# Two-level atom damped by broadband squeezed vacuum

## Statement

### Premises and conventions

1. **Atom.** Two levels $|g\rangle$ and $|e\rangle$ are separated by $\hbar\omega_0$, radiative shifts included. The operators are $\sigma_-=|g\rangle\langle e|=(\sigma_x-i\sigma_y)/2$, $\sigma_+=\sigma_-^\dagger$ and $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$. All equations refer to the frame rotating at $\omega_0$, in the rotating-wave approximation.

2. **Coupling.** The atom is damped by a field $b(t)$ with $[b(t),b^\dagger(t')]=\delta(t-t')$, through
$$H_1=i\hbar\sqrt{\Gamma}\,\left[b^\dagger(t)\sigma_- -\sigma_+b(t)\right].$$
Here $\Gamma$ is the decay rate of the excited population in ordinary vacuum. No further dephasing is present.

3. **Reservoir.** The incoming field is Gaussian, has zero mean, is initially uncorrelated with the atom and is squeezed about $\omega_0$:
$$\langle b^\dagger(t)b(t')\rangle=N\,\delta(t-t'),\qquad \langle b(t)b(t')\rangle=M\,\delta(t-t').$$
The delta function is the limit of an even correlation function that is short compared with every damping time and with the Rabi period. A common phase rotation of $b$ and $\sigma_-$ leaves $H_1$ unchanged. It is chosen so that $M=|M|$, which fixes the $x$ and $y$ axes.

4. **Drive.** A resonant coherent drive of Rabi frequency $\Omega$ and phase $\varphi$ adds
$$H_d=\tfrac12\hbar\Omega\,(\sigma_x\cos\varphi+\sigma_y\sin\varphi).$$

5. **Spectrum.** With $\delta\sigma=\sigma-\langle\sigma\rangle$ and $\nu=\omega-\omega_0$, the inelastic spectrum of the dipole in the steady state is
$$S(\nu)=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i\nu\tau}\,\langle\delta\sigma_+(0)\,\delta\sigma_-(\tau)\rangle\,d\tau .$$
Widths are half widths at half maximum in angular frequency.

### Results

**Decay rates.** Without drive, $\langle\sigma_x\rangle$, $\langle\sigma_y\rangle$ and $\langle\sigma_z\rangle$ relax at the respective rates
$$\gamma_+=\Gamma\left(N+\tfrac12+|M|\right),\qquad \gamma_-=\Gamma\left(N+\tfrac12-|M|\right),\qquad \gamma_z=\Gamma(2N+1). \tag{1}$$

**Slowest decay.** The reservoir obeys $|M|^2\le N(N+1)$. At given $N$ the rate $\gamma_-$ is smallest when equality holds, and then
$$\gamma_-=\frac{\Gamma}{4N+2+4\sqrt{N(N+1)}}\simeq\frac{\Gamma}{8N}\qquad(N\to\infty). \tag{2}$$

**Mollow triplet.** For $\Omega/\gamma_z\to\infty$ at fixed $N$ and $M$,
$$S(\nu)\simeq\frac1{4\pi}\frac{\gamma_u}{\nu^2+\gamma_u^2}+\frac1{8\pi}\sum_\pm\frac{\gamma_s}{(\nu\mp\Omega)^2+\gamma_s^2}, \tag{3}$$
where
$$\gamma_{u,v}=\Gamma\left(N+\tfrac12\pm|M|\cos2\varphi\right),\qquad \gamma_s=\tfrac12(\gamma_v+\gamma_z), \tag{4}$$
and the upper sign belongs to $\gamma_u$. At $\varphi=0$ the central half width is $\gamma_+$ and the sideband half width is $(\gamma_-+\gamma_z)/2$. At $\varphi=\pi/2$ they are $\gamma_-$ and $(\gamma_++\gamma_z)/2$.

## Proof

### Step 1. Time slices and the bound on $M$

Divide time into slices of length $\epsilon$ and define one mode for each slice,
$$B_k=\frac1{\sqrt\epsilon}\int_{k\epsilon}^{(k+1)\epsilon}b(t)\,dt .$$
Premises 2 and 3 give $[B_k,B_l^\dagger]=\delta_{kl}$, $\langle B_k^\dagger B_l\rangle=N\delta_{kl}$ and $\langle B_kB_l\rangle=|M|\delta_{kl}$. A Gaussian state without correlations between modes is a product state, so each slice arrives uncorrelated with the atom and with the earlier slices.

For one slice, the quadratures $X=(B+B^\dagger)/\sqrt2$ and $P=(B-B^\dagger)/(i\sqrt2)$ satisfy $[X,P]=i$ and have the variances
$$\langle X^2\rangle=N+\tfrac12+|M|,\qquad \langle P^2\rangle=N+\tfrac12-|M| .$$
The uncertainty relation $\langle X^2\rangle\langle P^2\rangle\ge\tfrac14$ reads $(N+\tfrac12)^2-|M|^2\ge\tfrac14$, which is $|M|^2\le N(N+1)$.

### Step 2. Master equation

Over one slice the coupling generates the anti-Hermitian operator
$$K=-\frac i\hbar\int H_1\,dt=\sqrt{\Gamma\epsilon}\,\left(\sigma_-B^\dagger-\sigma_+B\right).$$
Let $\rho$ be the state of the atom and $\varrho=\rho\otimes\rho_B$ the joint state at the start of the slice. Expand the evolution in the Dyson series and trace over the slice. Terms odd in the field vanish, because the field is Gaussian with zero mean. The correlation function is even, so the average of the time-ordered second-order term is half that of $K^2$. The change of $\rho$ is therefore
$$\Delta\rho=-\frac{i\epsilon}{\hbar}[H_d,\rho]+\mathrm{Tr}_B\!\left(K\varrho K^\dagger+\tfrac12K^2\varrho+\tfrac12\varrho K^2\right)+O(\epsilon^2).$$
With $\langle BB^\dagger\rangle=N+1$ and $\sigma_\pm^2=0$, the two averages needed are
$$\mathrm{Tr}_B\,K\varrho K^\dagger=\Gamma\epsilon\left[(N+1)\sigma_-\rho\sigma_++N\sigma_+\rho\sigma_- -|M|(\sigma_+\rho\sigma_++\sigma_-\rho\sigma_-)\right],$$
$$\langle K^2\rangle_B=-\Gamma\epsilon\left[(N+1)\sigma_+\sigma_-+N\sigma_-\sigma_+\right].$$
Dividing by $\epsilon$ and letting $\epsilon\to0$ gives
$$\dot\rho=-\frac i\hbar[H_d,\rho]+\Gamma(N+1)\,\mathcal D[\sigma_-]\rho+\Gamma N\,\mathcal D[\sigma_+]\rho-\Gamma|M|\left(\sigma_+\rho\sigma_++\sigma_-\rho\sigma_-\right), \tag{5}$$
where $\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12(L^\dagger L\rho+\rho L^\dagger L)$.

### Step 3. Free decay

Set $\Omega=0$ and take the traces of (5) with $\sigma_-$ and with $\sigma_+\sigma_-$. The identities $\sigma_+\sigma_-+\sigma_-\sigma_+=1$ and $\sigma_+\sigma_-\sigma_+=\sigma_+$ give, with $p_e=\langle\sigma_+\sigma_-\rangle$,
$$\frac{d\langle\sigma_-\rangle}{dt}=-\Gamma\left(N+\tfrac12\right)\langle\sigma_-\rangle-\Gamma|M|\langle\sigma_+\rangle,\qquad \dot p_e=-\Gamma(N+1)p_e+\Gamma N(1-p_e).$$
Write $x,y,z$ for the means of the Pauli operators, so that $\langle\sigma_\mp\rangle=(x\mp iy)/2$ and $z=2p_e-1$. The real and imaginary parts of the first equation, together with the second, become
$$\dot x=-\gamma_+x,\qquad \dot y=-\gamma_-y,\qquad \dot z=-\gamma_zz-\Gamma . \tag{6}$$
This proves (1). The two dipole rates are $\Gamma$ times the two field variances of Step 1, and $\gamma_z=\gamma_++\gamma_-$.

At fixed $N$ the rate $\gamma_-$ falls as $|M|$ grows, so its minimum lies at $|M|=\sqrt{N(N+1)}$. There $\gamma_+\gamma_-=\Gamma^2/4$, and $\gamma_-=\Gamma^2/(4\gamma_+)$ is the first form of (2). The second form follows from $\sqrt{N(N+1)}/N\to1$.

### Step 4. Driven Bloch equations

Introduce the dipole components along and across the drive axis,
$$\sigma_u=\sigma_x\cos\varphi+\sigma_y\sin\varphi,\qquad \sigma_v=-\sigma_x\sin\varphi+\sigma_y\cos\varphi,$$
with means $u$ and $v$. The triple $(\sigma_u,\sigma_v,\sigma_z)$ obeys the Pauli algebra, and $H_d=\hbar\Omega\sigma_u/2$ contributes $-\Omega z$ to $\dot v$ and $\Omega v$ to $\dot z$.

Rotating the damping terms of (6) gives the diagonal rates $\gamma_+\cos^2\varphi+\gamma_-\sin^2\varphi=\gamma_u$ and $\gamma_+\sin^2\varphi+\gamma_-\cos^2\varphi=\gamma_v$. It also couples $u$ and $v$ with the coefficient $\chi=\Gamma|M|\sin2\varphi$. For $\mathbf s=(u,v,z)^T$,
$$\dot{\mathbf s}=-A\,\mathbf s-\begin{pmatrix}0\\0\\ \Gamma\end{pmatrix},\qquad A=\begin{pmatrix}\gamma_u&-\chi&0\\-\chi&\gamma_v&\Omega\\0&-\Omega&\gamma_z\end{pmatrix}. \tag{7}$$
The symmetric part of $A$ has the positive eigenvalues $\gamma_+$, $\gamma_-$ and $\gamma_z$, so every solution approaches one steady state. Solving $\dot{\mathbf s}=0$ with $\gamma_u\gamma_v-\chi^2=\gamma_+\gamma_-$ gives
$$u=\frac{\Gamma\Omega\chi}{Q},\qquad v=\frac{\Gamma\Omega\gamma_u}{Q},\qquad z=-\frac{\Gamma\gamma_+\gamma_-}{Q},\qquad Q=\gamma_+\gamma_-\gamma_z+\gamma_u\Omega^2 . \tag{8}$$

Replacing $b$ by $b+\beta$ in $H_1$ produces $H_d$ when $\beta=i\Omega e^{-i\varphi}/(2\sqrt\Gamma)$. Thus $\varphi=0$ is a coherent amplitude along the quadrature $P$ of smaller variance, and $\varphi=\pi/2$ is one along $X$.

### Step 5. Dipole spectrum

The evolution (5) is Markovian, so the quantum regression theorem applies: correlations of the fluctuations $\delta\sigma_l(\tau)$, with $l=u,v,z$, obey the homogeneous part of (7). Their initial values are
$$c_l=\langle(\delta\sigma_u+i\,\delta\sigma_v)\,\delta\sigma_l\rangle .$$
The products of $\sigma_u+i\sigma_v$ with $\sigma_u$, $\sigma_v$ and $\sigma_z$ on its right are $1+\sigma_z$, $i(1+\sigma_z)$ and $-(\sigma_u+i\sigma_v)$. Subtracting the products of the means (8) gives
$$\mathbf c=\begin{pmatrix}1+z-u(u+iv)\\ i(1+z)-v(u+iv)\\ -(1+z)(u+iv)\end{pmatrix}.$$
Since $\sigma_\mp=e^{\mp i\varphi}(\sigma_u\mp i\sigma_v)/2$, the phase factors cancel in the dipole correlation. With $\mathbf w=(1,-i,0)^T$,
$$\langle\delta\sigma_+(0)\,\delta\sigma_-(\tau)\rangle=\tfrac14\,\mathbf w^Te^{-A\tau}\mathbf c,\qquad S(\nu)=\frac1{4\pi}\,\mathrm{Re}\left[\mathbf w^T(A-i\nu)^{-1}\mathbf c\right]. \tag{9}$$

For $\varphi=0$ or $\pi/2$, both $\chi$ and $u$ vanish and $A$ splits into two blocks. Inverting them gives, at any $\Omega$,
$$S(\nu)=\frac1{4\pi}\,\mathrm{Re}\left[\frac{1+z}{\gamma_u-i\nu}+\frac{(\gamma_z-i\nu)(1+z-v^2)+\Omega v(1+z)}{(\gamma_v-i\nu)(\gamma_z-i\nu)+\Omega^2}\right]. \tag{10}$$

### Step 6. Strong drive

For general $\varphi$, write $A=\Omega J+G$, where $G$ is the symmetric part and $\Omega J$ the antisymmetric part. The matrix $J$ has the distinct eigenvalues $0$ and $\pm i$, with the orthonormal eigenvectors
$$\mathbf e_0=(1,0,0)^T,\qquad \mathbf e_\pm=(0,1,\pm i)^T/\sqrt2 .$$
The norm of $G$ is $\gamma_z$, so nondegenerate perturbation theory in $\gamma_z/\Omega$ applies. The first-order shifts $\mathbf e_k^\dagger G\,\mathbf e_k$ give the eigenvalues of $A$,
$$\lambda_0=\gamma_u,\qquad \lambda_\pm=\pm i\Omega+\tfrac12(\gamma_v+\gamma_z),$$
with remainders of order $\gamma_z^2/\Omega$. The eigenvectors change by terms of order $\gamma_z/\Omega$.

By (8), $\mathbf s\to0$ as $\Omega\to\infty$, and hence $\mathbf c\to(1,i,0)^T$. The weight of mode $k$ in (9) tends to $\tfrac14(\mathbf w^T\mathbf e_k)(\mathbf e_k^\dagger\mathbf c)$, which is $\tfrac14$ for $\mathbf e_0$ and $\tfrac18$ for each of $\mathbf e_\pm$. Therefore
$$\langle\delta\sigma_+(0)\,\delta\sigma_-(\tau)\rangle\simeq\tfrac14e^{-\gamma_u\tau}+\tfrac18e^{-\gamma_s\tau}\left(e^{i\Omega\tau}+e^{-i\Omega\tau}\right).$$
The transform of premise 5 turns each exponential into a Lorentzian, which proves (3) and (4).

For $N=M=0$ the half widths are $\Gamma/2$ and $3\Gamma/4$. At $\varphi=\pi/2$ the central line is narrower than $\Gamma/2$ when $|M|>N$. At $\varphi=0$ one has $\gamma_s-3\Gamma/4=\Gamma(3N-|M|)/2$, so narrowed sidebands require $|M|>3N$. The bound on $M$ permits this for $0<N<1/8$.

### Step 7. Amplifier source and a second port

Model the source as a degenerate parametric amplifier that transforms a vacuum field $b_0$ into $b_0\cosh r+b_0^\dagger\sinh r$. Its output has the moments $\sinh^2r$ and $\sinh r\cosh r$, which saturate the bound.

Let a fraction $\eta$ of $\Gamma$ come from the line carrying this field and the rest from an independent port in vacuum. The damping terms of independent ports add, and (5) is linear in $\Gamma$, $\Gamma N$ and $\Gamma M$. It therefore holds with
$$N=\eta\sinh^2r,\qquad |M|=\eta\sinh r\cosh r,\qquad \gamma_-=\tfrac12\Gamma\left(1-\eta+\eta e^{-2r}\right). \tag{11}$$
Now $N(N+1)-|M|^2=\eta(1-\eta)\sinh^2r$. For $0<\eta<1$ and $r>0$ the bound is not saturated, and at large $r$ the slow rate tends to $(1-\eta)\Gamma/2$ instead of following (2).

The input-output relation of the vacuum port is $b_{\rm out}=b_{\rm in}+\sqrt{(1-\eta)\Gamma}\,\sigma_-$. Its vacuum input drops out of normally ordered averages, so the inelastic photon spectrum leaving this port is $(1-\eta)\Gamma S(\nu)$.

## Illustration: a transmon-cavity polariton

All device parameters here are assumed values of a model system. A transmon is resonant with a cavity mode $a$ of frequency $\omega_c$, taken far above every other frequency in the model. The assumed coupling is $g_c/2\pi=$ 200 MHz. The transmon has harmonic-oscillator matrix elements, and its second excited level is lowered by an assumed anharmonicity $\alpha/2\pi=$ 250 MHz. The cavity loses energy at an assumed total rate $\kappa/2\pi=$ 0.2 MHz, and the transmon has no loss of its own.

In the basis $|n_{\rm cavity},n_{\rm transmon}\rangle$, take $|g\rangle=|0,0\rangle$ and the lower polariton $|e\rangle=(|1,0\rangle-|0,1\rangle)/\sqrt2$, so that $\omega_0=\omega_c-g_c$. Within this pair $a$ acts as $\sigma_-/\sqrt2$. Hence $\Gamma=\kappa/2$, and $\Gamma/2\pi=$ 100 kHz.

The upper polariton lies $2g_c$ above $\omega_0$. The states with two excitations have the frequencies $2\omega_c+\mu_j$, where the $\mu_j$ are the eigenvalues of
$$\begin{pmatrix}0&\sqrt2\,g_c&0\\ \sqrt2\,g_c&0&\sqrt2\,g_c\\0&\sqrt2\,g_c&-\alpha\end{pmatrix}$$
in the basis $|2,0\rangle,|1,1\rangle,|0,2\rangle$. Transitions from $|e\rangle$ to them are detuned from $\omega_0$ by $\mu_j+2g_c$. The nearest transition out of the pair is detuned by an amount $\Delta$ with $\Delta/2\pi=$ 92.4 MHz.

A Josephson parametric amplifier feeds the cavity with an assumed squeezing parameter $r=$ 1, over a band of assumed half width $W/2\pi=$ 15 MHz about $\omega_0$. The assumed port fraction is $\eta=$ 0.8, and the assumed Rabi frequency is $\Omega/2\pi=$ 2 MHz. Each of the scales $\gamma_z$, $\Omega$, $W$, $\Delta$ exceeds the preceding one more than fivefold, and the model takes this ordering as the two-level, white-noise limit of premises 1 and 3.

Equation (11) gives $N=$ 1.10 and $|M|=$ 1.45. The decay times from (1) and the half widths from (4) are:

| Quantity | Squeezed reservoir | Ordinary vacuum |
|---|---|---|
| $1/\gamma_+$ (μs) | 0.521 | 3.18 |
| $1/\gamma_-$ (μs) | 10.3 | 3.18 |
| $1/\gamma_z$ (μs) | 0.496 | 1.59 |
| Central line, $\gamma_u/2\pi$ at $\varphi=0$ (kHz) | 306 | 50 |
| Central line, $\gamma_u/2\pi$ at $\varphi=\pi/2$ (kHz) | 15.4 | 50 |
| Sidebands, $\gamma_s/2\pi$ at $\varphi=0$ (kHz) | 168 | 75 |
| Sidebands, $\gamma_s/2\pi$ at $\varphi=\pi/2$ (kHz) | 313 | 75 |

At the chosen finite drive, solving $S(\nu)=S(0)/2$ with (10) gives central half widths $\nu/2\pi$ of 316 kHz at $\varphi=0$ and 15.4 kHz at $\varphi=\pi/2$. Both lie within 5 per cent of the strong-drive values in the table.

Compared with ordinary vacuum, the squeezed reservoir makes the central line narrower and taller at $\varphi=\pi/2$, and broader and lower at $\varphi=0$. The figure shows the spectrum (10), which is even in $\nu$, on logarithmic axes at positive detunings below the sideband, for $\Omega/2\pi=$ 2 MHz, $\Gamma/2\pi=$ 100 kHz, $\eta=$ 0.8 and either $r=$ 1 or $r=0$, with the two half widths marked. The peak height $\Gamma S(0)$ is 0.51 at $\varphi=\pi/2$ and 0.027 at $\varphi=0$, against 0.16 in ordinary vacuum.

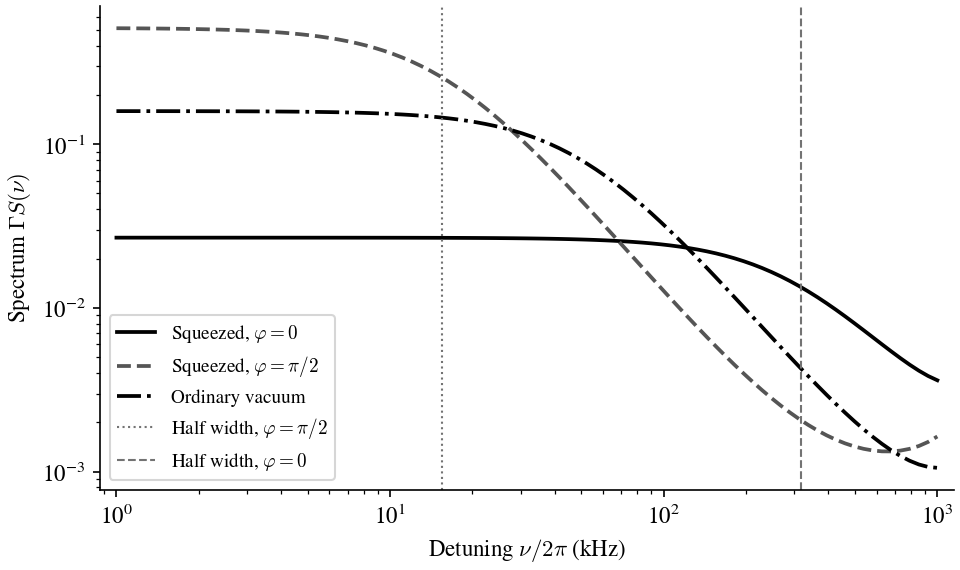

In this model the slow dipole quadrature lives 3.24 times as long as in ordinary vacuum. Turning the drive phase from $0$ to $\pi/2$ narrows the central line of the strong-drive triplet by the factor $\gamma_+/\gamma_-=$ 19.8 and broadens its sidebands by the factor 1.86.